# Word count and upset rate from the first double hit

A DRAM is organised in words of 136 bits, each protected by a code that corrects one wrong bit. Nothing is scrubbed: a corrected value goes to the output, and the wrong bit stays in the array. The number of words $W$ and the upset rate per bit $u$ are unknown. Both can be inferred from two averages, the number of upsets and the time that pass before some word is hit twice.

## The data

The values below are made for this exercise, in the form that a Monte Carlo calculation of such a memory would yield. Each of $k=$ 400 independent runs starts with an error-free array and stops at the second hit in any one word. That event is called failure here. Times are numbers of hours.

| Quantity | Symbol | Value | Rounded to nearest |
|---|---|---|---|
| mean number of upsets at failure | $\bar N$ | 2.94 × 10⁴ | 100 |
| standard deviation of that number, divisor $k$ | $s$ | 1.51 × 10⁴ | 100 |
| mean time to failure, hours | $\bar T$ | 4.03 × 10⁸ | 10⁶ |

The model has three premises:

- Every bit, check bits included, is upset by its own Poisson process of rate $u$, independent of all others.
- Every word has the same number of bits, $n=$ 136.
- One upset touches one bit.

The whole array then receives upsets at the rate $\Lambda=Wnu$, and each upset falls on any of the $W$ words with equal probability, independently of when it occurs.

## How many upsets until a word is hit twice

Let $N$ be the number of upsets at failure, the fatal one included. The event $N>m$ means that the first $m$ upsets fell on $m$ different words, so

$$P(N>m)=\prod_{j=0}^{m-1}\left(1-\frac{j}{W}\right).$$

This is the birthday problem with words as days. Set $m=y\sqrt W$ and let $W$ grow at fixed $y$. The logarithm of the product tends to $-y^2/2$, so

$$P(N>y\sqrt W)\to e^{-y^2/2}.$$

Since $1-z\le e^{-z}$, the product is at most $e^{-m(m-1)/(2W)}$. This bound lets the limit be taken inside the sum for the mean:

$$E[N]=\sum_{m\ge 0}P(N>m)\simeq\sqrt W\int_0^\infty e^{-y^2/2}\,dy=\sqrt{\frac{\pi W}{2}} .$$

The next term follows from an identity that holds for every whole $W\ge1$. Expanding $(1+x)^W$ by the binomial theorem and integrating term by term gives

$$W\int_0^\infty\left[(1+x)e^{-x}\right]^W dx=\sum_{m=0}^{W}\binom Wm\frac{m!}{W^m}=E[N],$$

because each term of the sum is $P(N>m)$. With $x=y/\sqrt W$ the integrand becomes $e^{-y^2/2}\left(1+y^3/(3\sqrt W)+\dots\right)$, and therefore

$$E[N]=\sqrt{\frac{\pi W}{2}}+\frac23+\dots$$

The second moment has a closed form. Failure at upset $m+1$ requires $m$ different words followed by a hit on one of them, so $P(N=m+1)=(m/W)\,P(N>m)$. These probabilities sum to 1, which gives $\sum_m m\,P(N>m)=W$. Since $N(N-1)=\sum_{m<N}2m$,

$$E[N(N-1)]=2\sum_m m\,P(N>m)=2W .$$

For large $W$ the relative variance of $N$ is therefore

$$c^2=\frac{2W}{\pi W/2}-1=\frac4\pi-1 .$$

A single run scatters by a fraction $c=$ 0.523 of the mean in this limit, independently of $W$.

## From upsets to hours

The time to failure $T$ is the sum of $N$ waiting times. Each is exponential with mean $1/\Lambda$, and all are independent of which words are hit, hence of $N$. So $E[T]=E[N]/\Lambda$, and for large $W$

$$E[T]\simeq\frac{1}{nu}\sqrt{\frac{\pi}{2W}} .$$

At fixed $n$ and $u$, four times as many words halve the mean time to failure.

## Inverting the two means

The two laws contain $W$ and $u$ in different combinations:

$$E[N]\,E[T]\simeq\frac{\pi}{2nu},\qquad \frac{E[N]}{E[T]}=Wnu .$$

The product is free of $W$. Replacing expectations by measured means gives the estimates

$$\hat W=\frac{2\bar N^2}{\pi},\qquad \hat u=\frac{\pi}{2n\bar N\bar T},\qquad \hat\Lambda=\frac{\bar N}{\bar T}.$$

The data yield

- $\hat W=$ 5.50 × 10⁸ words,
- $\hat u=$ 9.75 × 10⁻¹⁶ upsets per bit-hour,
- $\hat\Lambda=$ 7.30 × 10⁻⁵ upsets per hour for the whole array.

The count alone fixes the number of words. The clock enters through $\hat u$ and $\hat\Lambda$.

## How errors in the data carry through

**Sampling.** Let $\delta$ be the relative deviation of the mean count from its expectation. Its variance is $c^2/k$, so its standard deviation is 2.61 %.

The mean time does not scatter independently. In one run $T=N/\Lambda+e$, where $e$ has mean zero at any given $N$ and variance $N/\Lambda^2$. Averaged over $k$ runs, the relative deviation of the mean time is $\delta+\varepsilon$, with $\varepsilon$ uncorrelated with $\delta$ and

$$\operatorname{Var}(\varepsilon)=\frac{1}{k\,E[N]} .$$

The standard deviation of $\varepsilon$ is 0.0292 %. A run that happens to survive many upsets also lasts long, and $\delta$ records this shared luck.

**Rounding.** Rounding is modelled as an independent error, uniform over one rounding step $q$. Its relative variances are

$$v_N=\frac{q_N^2}{12\bar N^2},\qquad v_T=\frac{q_T^2}{12\bar T^2}.$$

**Propagation.** Call the relative rounding errors $r_N$ and $r_T$. To first order,

$$d\ln\hat W=2\delta+2r_N,$$
$$d\ln\hat u=-2\delta-\varepsilon-r_N-r_T,$$
$$d\ln\hat\Lambda=-\varepsilon+r_N-r_T .$$

The sampling deviation $\delta$ enters the first two lines twice and cancels from the third. The variances are

$$\sigma_W^2=\frac{4c^2}{k}+4v_N,$$
$$\sigma_u^2=\frac{4c^2}{k}+\frac{1}{kE[N]}+v_N+v_T,$$
$$\sigma_\Lambda^2=\frac{1}{kE[N]}+v_N+v_T .$$

With $\bar N$ in place of $E[N]$ the relative standard errors are as follows. The last column shows what would result if the sampling errors of $\bar N$ and $\bar T$ were wrongly treated as independent.

| Estimate | Standard error, % | With false independence, % |
|---|---|---|
| $\hat W$ | 5.23 | 5.23 |
| $\hat u$ | 5.23 | 3.70 |
| $\hat\Lambda$ | 0.125 | 3.70 |

False independence makes $\hat u$ look better than it is and $\hat\Lambda$ worse. For $\hat\Lambda$, the rounding of the table contributes more variance than the random waiting times do.

The plot below shows these standard errors against the number of runs $k$, with $\bar N$, $\bar T$ and their rounding steps held at the values of the data. More runs steadily reduce the error of $\hat u$, while that of $\hat\Lambda$ stays almost level, close to the limit set by rounding. The curve for false independence lies between the two throughout.

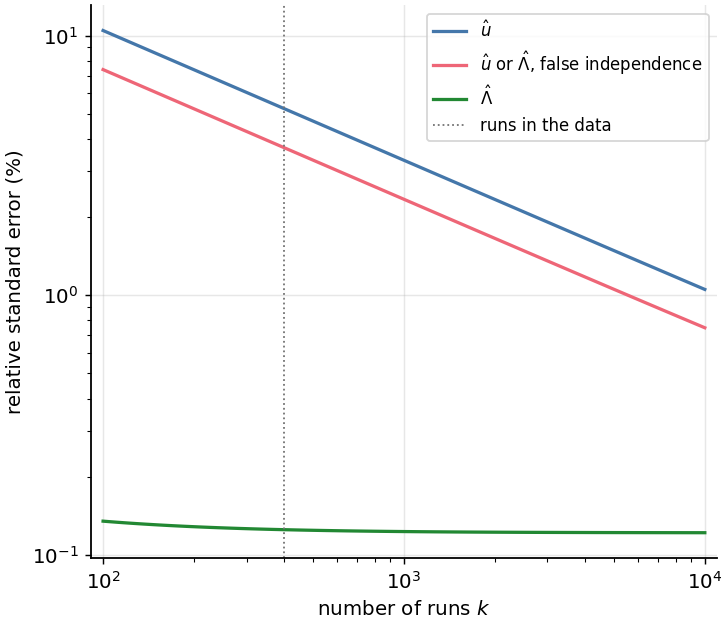

The errors of $\hat W$ and $\hat u$ are linked too. Their covariance is $-(4c^2/k+2v_N)$, which gives a correlation coefficient of −0.9997. The data confine the pair to a narrow strip along $Wu=\text{constant}$: too many words go with too low an upset rate.

**Bias.** Two effects shift $\hat W$ systematically. The term $2/3$ in $E[N]$ raises $\hat W$ by the fraction $4/(3\bar N)$, and squaring a scattered mean raises it on average by $c^2/k$. Together they amount to 0.0728 %, less than a tenth of $\sigma_W$, and no correction is applied.

## Does the scatter fit the model?

The standard deviation $s$ has not been used yet. The identity $E[N(N-1)]=2W$ turns it into a second estimate of the word count:

$$\hat W_2=\frac{\bar N^2+s^2-\bar N}{2}=\text{5.46 × 10⁸} .$$

Both estimates come from the same runs, so the variance of their difference is computed from the joint contribution of each run. Let $Y=N/\sqrt W$, which has the density $ye^{-y^2/2}$ in the limit. To first order one run contributes $Y^2/2-2Y\sqrt{2/\pi}+1$ to $D=\ln(\hat W_2/\hat W)$, divided by $k$. The variance of this contribution before division is

$$\int_0^\infty\left(\frac{y^2}{2}-2y\sqrt{\frac2\pi}+1\right)^2 y\,e^{-y^2/2}\,dy=\frac{16}{\pi}-5 .$$

Rounding adds $(2-\pi/2)^2(v_N+v_s)$ to the variance of $D$, where $v_s=q_N^2/(12s^2)$. The data give $D=$ −0.748 % with a standard error of 1.53 %. The difference is smaller than its standard error, so the scatter agrees with the model.

This test responds to runs made with unequal memories. If $W$ varied between runs, $\hat W_2$ would tend to the mean of $W$ and $\hat W$ to the square of the mean of $\sqrt W$. By the Cauchy–Schwarz inequality the first is at least as large as the second, and $D$ would be pushed upwards.

## Adding the capacity as a datum

Suppose that the capacity is now disclosed: 64 Gbit of data, with 1 Gbit $=2^{30}$ bits and 128 data bits in each word. Then

$$W_0=\text{5.37 × 10⁸}$$

words. The estimate $\hat W$ differs from it by 2.50 %, which is within one standard error.

With $W_0$ known, the upset rate no longer needs the birthday law. It follows from the ratio of the means:

$$\hat u_0=\frac{\bar N}{nW_0\bar T}=\text{9.992 × 10⁻¹⁶}$$

per bit-hour. Its relative standard error is $\sigma_\Lambda$, or 0.125 %, in place of 5.23 %. A nominal rate of 10⁻¹⁵ per bit-hour lies within this error.

The birthday law can now be run forwards. Inserting $W_0$ and $\hat u_0$ gives a mean time to failure of 3.98 × 10⁸ hours. Its error is also $\sigma_\Lambda$, whereas the directly averaged $\bar T$ carries a sampling error of 2.61 %. Counting upsets and knowing the word count removes the shared luck from the prediction.

## From a second hit to an uncorrectable word

The runs stop at a second hit, but the code fails when two different bits of a word are wrong. If an upset inverts a bit, a second hit on the same bit restores it. This happens with probability $1/n$.

With $x=nut$, the probability that a given word has not yet become uncorrectable is

$$1-\left(1-\frac1n\right)\frac{x^2}{2}+O(x^3).$$

Raising this to the power $W$ at $x=y/\sqrt W$ gives $e^{-(1-1/n)y^2/2}$ in the limit. The mean time to the first uncorrectable word is therefore longer by the factor

$$\frac{1}{\sqrt{1-1/n}}=\text{1.0037},$$

which brings the forward prediction to 3.995 × 10⁸ hours.

## Planning the number of runs

If the means are recorded without rounding, a relative standard error $r$ in $\hat W$ requires

$$k=\frac{4}{r^2}\left(\frac4\pi-1\right).$$

For $r=$ 1 % this is 1.09 × 10⁴ runs. The number does not depend on $W$, $n$ or $u$ in the large-$W$ limit. Halving the error takes four times as many runs.